A model quantum dot holds its hole mainly in the core and its electron mainly in the shell. Suppose its emission must move from 731 to 770 nm. Lowering the shell's barrier for holes, enlarging the core or thickening the shell can each do it. How much does the choice change the radiative lifetime?

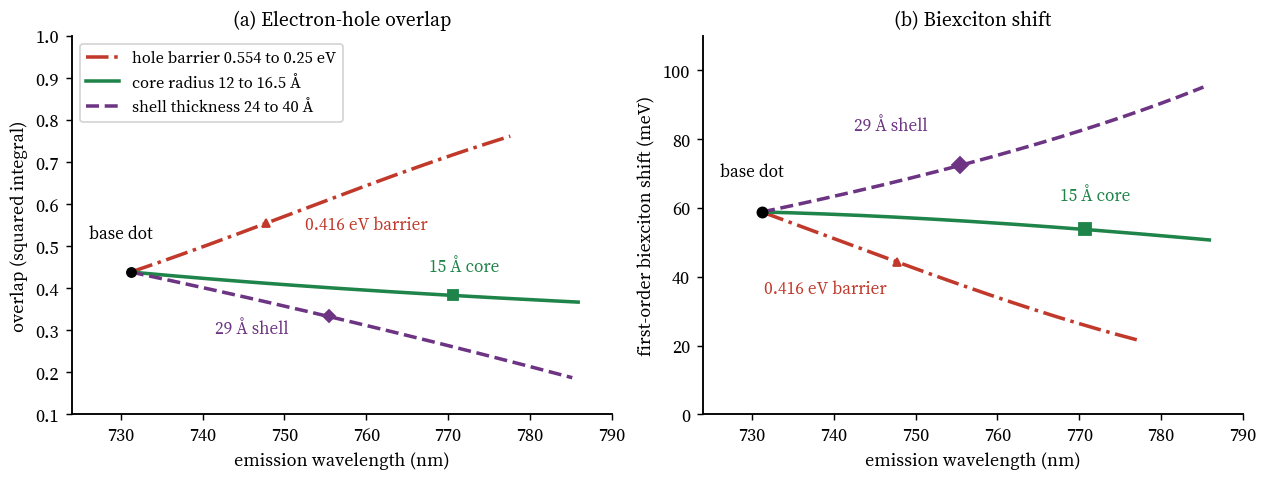

Go up from 770 nm in (a). The dash-dotted line gives an overlap of 0.71 and the dashed line 0.26, each readable to about ±0.01. At equal wavelength, take the radiative rate as proportional to overlap. The lifetime ratio is then

$$\frac{\tau_\text{thick shell}}{\tau_\text{low barrier}}\approx\frac{0.71}{0.26}\approx 2.7,$$

with reading limits of 2.6 and 2.9.

For fast emission, lower the barrier: the hole spreads into the shell, towards the electron.

To separate the biexciton's first photon from the exciton line, thicken the shell. Their energy difference is the height in (b) at 770 nm; compare the dashed line with the other two. These are first-order values, and correlation, left out here, would lower them.

To change the colour and little else, follow the line that stays nearest the base dot's height in both panels.

Cost: a run of the calculation behind this needed 0.02 s (wall time) on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs, which can slow a run.
